# Baroclinic waves in a rotating annular melt: the two-edge-wave model

A melt layer that is heated from the side and rotates can carry a steady azimuthal flow whose speed changes with height. This sheared flow is unstable to waves if the layer is shallow, wide and fast-rotating enough for its stratification. Two complex numbers, the temperature amplitudes at the bottom and at the top of the layer, suffice to derive the cutoff and the growth rate.

## Premises and conventions

The melt fills the gap between two vertical cylinders. The mean radius is $R$, the gap width $L$ and the depth $H$. The crucible turns at angular velocity $\Omega>0$, and $f=2\Omega$.

- The gap is treated as a straight channel: $x$ runs along the azimuth in the sense of rotation, $y$ points radially inward, and $z$ points up from mid-depth, so $-H/2<z<H/2$.
- Top and bottom are flat and impermeable, and so are the side walls. Viscosity and heat diffusion are set to zero.
- Density varies only through temperature, with expansion coefficient $\beta$, and matters only in the buoyancy due to gravity $g$.
- The basic temperature has constant gradients $dT/dz>0$ (stable) and $dT/dr>0$ (outer wall hotter). The buoyancy frequency follows from $N^2=g\beta\,dT/dz$.
- The waves are small and quasi-geostrophic: the horizontal velocity is given by a streamfunction $\psi$, with $u=-\psi_y$ and $v=\psi_x$.

Geostrophic and hydrostatic balance of the basic flow $U(z)$ give the thermal-wind shear

$$S=\frac{dU}{dz}=\frac{g\beta}{f}\frac{dT}{dr}.$$

In the frame that moves with the mid-depth flow, $U=Sz$. For a hotter inner wall the flow direction reverses, and $|dT/dr|$ enters the growth rates.

## Step 1: the interior carries no source of growth

Let $D=\partial_t+Sz\,\partial_x$. The linear equations for vorticity and buoyancy are

$$D(\psi_{xx}+\psi_{yy})=f\,w_z,\qquad f\,(D\psi_z-S\psi_x)+N^2w=0 .$$

Solve the second for $w$ and differentiate in $z$. The two terms $S\psi_{xz}$ cancel, which leaves

$$D\left(\psi_{xx}+\psi_{yy}+\frac{f^2}{N^2}\psi_{zz}\right)=0 .$$

Insert a wave $\psi=\mathrm{Re}\,[\varphi(Z)\,e^{ik(x-ct)}]\sin(ly)$ with $k>0$ and $Z=z/H$. The side walls require $l=n\pi/L$ with $n=1,2,\dots$. With

$$K^2=k^2+l^2,\qquad \mu=\frac{KHN}{f},\qquad c=SH\,C,$$

the interior equation becomes $(Z-C)(\varphi''-\mu^2\varphi)=0$. A growing wave has complex $C$, so the first factor never vanishes and $\varphi''=\mu^2\varphi$ holds throughout the layer.

This second-order equation has two free constants. Take them to be the boundary values of $\varphi'$, which are proportional to the temperature disturbance: $\theta_t=\varphi'(1/2)$ and $\theta_b=\varphi'(-1/2)$. Then

$$\varphi(Z)=\frac{\theta_t\cosh[\mu(Z+\tfrac12)]-\theta_b\cosh[\mu(\tfrac12-Z)]}{\mu\sinh\mu}.$$

## Step 2: the two-by-two problem

At both horizontal boundaries $w=0$, so the buoyancy equation reduces to $(Z-C)\varphi'=\varphi$. Written at $Z=\pm1/2$, it gives

$$C\begin{pmatrix}\theta_t\\ \theta_b\end{pmatrix}=\begin{pmatrix}a&b\\-b&-a\end{pmatrix}\begin{pmatrix}\theta_t\\ \theta_b\end{pmatrix},\qquad a=\frac12-\frac{\coth\mu}{\mu},\quad b=\frac1{\mu\sinh\mu}.$$

This is the smallest model. Each diagonal element is the speed of a wave bound to one boundary, and $b$ is the coupling through the melt between them. The eigenvalues obey

$$C^2=a^2-b^2=\frac14-\frac{\coth\mu}{\mu}+\frac1{\mu^2}.$$

Without coupling, both speeds are real and nothing grows. With coupling, one wave of each pair grows when $|a|<b$.

## Step 3: the cutoff

Factorisation gives

$$-\mu^2C^2=\left(\coth\frac\mu2-\frac\mu2\right)\left(\frac\mu2-\tanh\frac\mu2\right).$$

The second factor is positive for every $\mu>0$. Growth therefore requires $\coth(\mu/2)>\mu/2$, or

$$\frac\mu2\tanh\frac\mu2<1 .$$

The left side increases with $\mu$, so there is one cutoff $\mu_c$, and its value is 2.399. Waves grow if and only if $KHN/f<\mu_c$.

## Step 4: the growth rate

The growth rate is $\sigma=k\,\mathrm{Im}\,c$. Since $SH=\mu fS/(KN)$,

$$\sigma=\frac{k}{K}\,\frac{fS}{N}\,G(\mu),\qquad G(\mu)=\sqrt{\mu\coth\mu-1-\frac{\mu^2}{4}} .$$

The maximum of $G$ follows from $dG^2/d\mu=0$, which can be written as

$$\frac{2(\sinh q-q)}{q(\cosh q-1)}=\frac12,\qquad q=2\mu .$$

Expand numerator and denominator of the left side in powers of $q$. The ratio of the coefficients of $q^{2j+1}$ is $2/(2j+1)$ for $j=1,2,\dots$, which decreases with $j$. A quotient of power series with positive coefficients and decreasing coefficient ratios is itself decreasing for $q>0$. There is thus one stationary point. Because $G$ vanishes at $\mu=0$ and at $\mu_c$ and is positive between them, this point is the maximum:

- position: $\mu_m=$ 1.606
- value: $G_m=$ 0.3098

The factor $k/K$ is at most 1, with equality for $l=0$. Hence $\sigma\le G_m\,fS/N$, and the bound is reached by a wave without radial structure.

The eigenvector shows how the growing wave is built. It has $|\theta_b|=|\theta_t|$ and $\theta_b=\theta_t e^{i\alpha}$ with $\cos\alpha=-a/b$. At $\mu_m$ the phase angle $\alpha$ is 47.8°, so the temperature crest at the top lies ahead of the one at the bottom in the direction of positive $x$. At the cutoff $a=b$, and the two crests are half a wavelength apart.

## Comparison with the general statement

The general statement concerns a continuous layer with any vertical structure: quasi-geostrophic waves grow only if $KHN/f<\mu_c$, and the largest rate is $G_m fS/N$. The two-amplitude model gives the same two numbers, without truncation error. Step 1 is the reason: complex $C$ forces $\varphi''=\mu^2\varphi$, so each growing wave of the continuous layer is fixed by its two boundary amplitudes.

A second route confirms this. Put $\varphi=A\cosh\mu Z+B\sinh\mu Z$ into the two boundary conditions. The determinant of the equations for $A$ and $B$ is

$$\mu^2\sinh\mu\,\left(C^2-a^2+b^2\right),$$

which vanishes at the eigenvalues of the two-by-two matrix.

An annular gap adds two restrictions. The side walls exclude $l=0$, and the wave must close on itself, so $k=m/R$ with a whole number $m$ of waves around the annulus. The bound $G_m fS/N$ remains valid, but the walls keep the rate below it.

## Numbers for a model melt

Consider a model semiconductor melt with an assumed expansion coefficient $\beta=$ 10⁻⁴ K⁻¹. The other inputs are the conditions of the exercise.

| Quantity | Value |
|---|---|
| gravity $g$ | 9.81 m/s² |
| angular velocity $\Omega$ | 0.5 rad/s |
| depth $H$ | 25 mm |
| gap width $L$ | 50 mm |
| mean radius $R$ | 200 mm |
| vertical gradient $dT/dz$ | 10 K/cm |
| radial gradient $dT/dr$ | 1 K/cm |

From these follow:

- $N=$ 0.990 s⁻¹ and $S=$ 0.0981 s⁻¹
- the length $NH/f=$ 24.8 mm
- the rate scale $fS/N=$ 0.0990 s⁻¹

The Rossby number of a wave, formed with the velocity difference $SH$ and the length $1/K$, is $KSH/f=\mu S/N$. At $\mu_m$ it equals 0.16.

For $l=0$, the largest rate is 0.0307 s⁻¹, an e-folding time of 32.6 s. The wavelength is $2\pi NH/(f\mu_m)=$ 96.9 mm.

For the annulus, take $n=1$. At fixed $k$ this is the fastest radial mode, because

$$\frac{G^2}{\mu^2}=\sum_{j=1}^{\infty}\frac{2}{\mu^2+j^2\pi^2}-\frac14$$

decreases with $\mu$, while $\sigma=kSH\,G/\mu$. The rates are:

| $m$ | $\mu$ | $\sigma$ (s⁻¹) |
|---|---|---|
| 6 | 1.72 | 0.0131 |
| 8 | 1.84 | 0.0158 |
| 10 | 1.99 | 0.0170 |
| 12 | 2.15 | 0.0158 |
| 14 | 2.33 | 0.00976 |
| 15 | 2.42 | 0 |

The cutoff lies between $m=14$ and $m=15$. Among all growing waves, $m=10$ is the fastest, with an e-folding time of 58.8 s. Its rate is 0.554 times the bound for $l=0$.

The growth rate $\sigma$, in units of $fS/N$, is plotted against the azimuthal wavenumber $kR$ for $l=0$ and for $n=1$, with the rotation rate, dimensions and temperature gradients of the model melt held fixed. The peak of the $l=0$ curve is the bound $G_m=$ 0.310; the side walls lower the growth rate and move the cutoff to a smaller wavenumber. The points mark the growing waves with $n=1$ that close on themselves around the annulus.

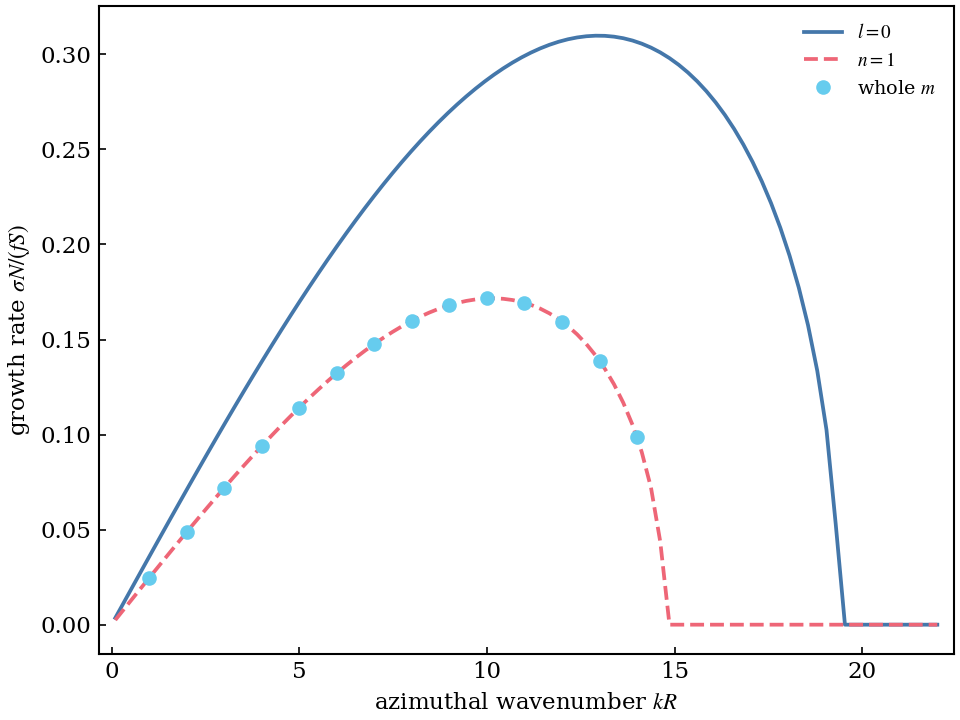

## What the result says about process settings

**Rotation and temperature gradients.** Insert $S$ and $N$ into the rate scale:

$$\frac{fS}{N}=N\,\frac{|dT/dr|}{dT/dz}.$$

The rotation rate cancels. At fixed temperature gradients, rotation sets the wavelength of the fastest wave with $l=0$, but not its growth rate. The growth rate is set by $N$ and by the slope of the isotherms.

**A threshold in a finite gap.** The smallest wavenumber that fits the annulus has $m=n=1$. No wave grows if even this one lies at or beyond the cutoff, which happens for

$$\Omega\le\Omega_c=\frac{NH}{2\mu_c}\sqrt{\frac{\pi^2}{L^2}+\frac1{R^2}} .$$

In the model melt $\Omega_c=$ 0.325 rad/s, below the chosen speed. A deeper or more strongly stratified layer raises this threshold, and a wider gap lowers it.

**The zero-diffusion premise.** A thermal diffusivity $\kappa$ would add the horizontal term $-\kappa K^2\theta$ to the temperature equation. Its magnitude is below that of the growth term $\sigma\theta$ if $\kappa<\sigma/K^2$. For the $m=10$ wave this bound is 2.64 mm²/s. Where $\kappa$ reaches this value, the horizontal diffusion term is as large as the growth term, and the rates in the table cannot be carried over to that melt.

## Exercise: long waves

Find the growth rate for $\mu\to0$.

**Solution.** With $\mu\coth\mu=1+\mu^2/3+O(\mu^4)$, one finds $G^2=\mu^2/12+O(\mu^4)$. Therefore

$$\sigma\to\frac{kSH}{\sqrt{12}} .$$

In this limit $N$ enters neither the speed difference $SH$ nor the numerical factor: the rate is set by the velocity difference across the layer and the azimuthal wavenumber.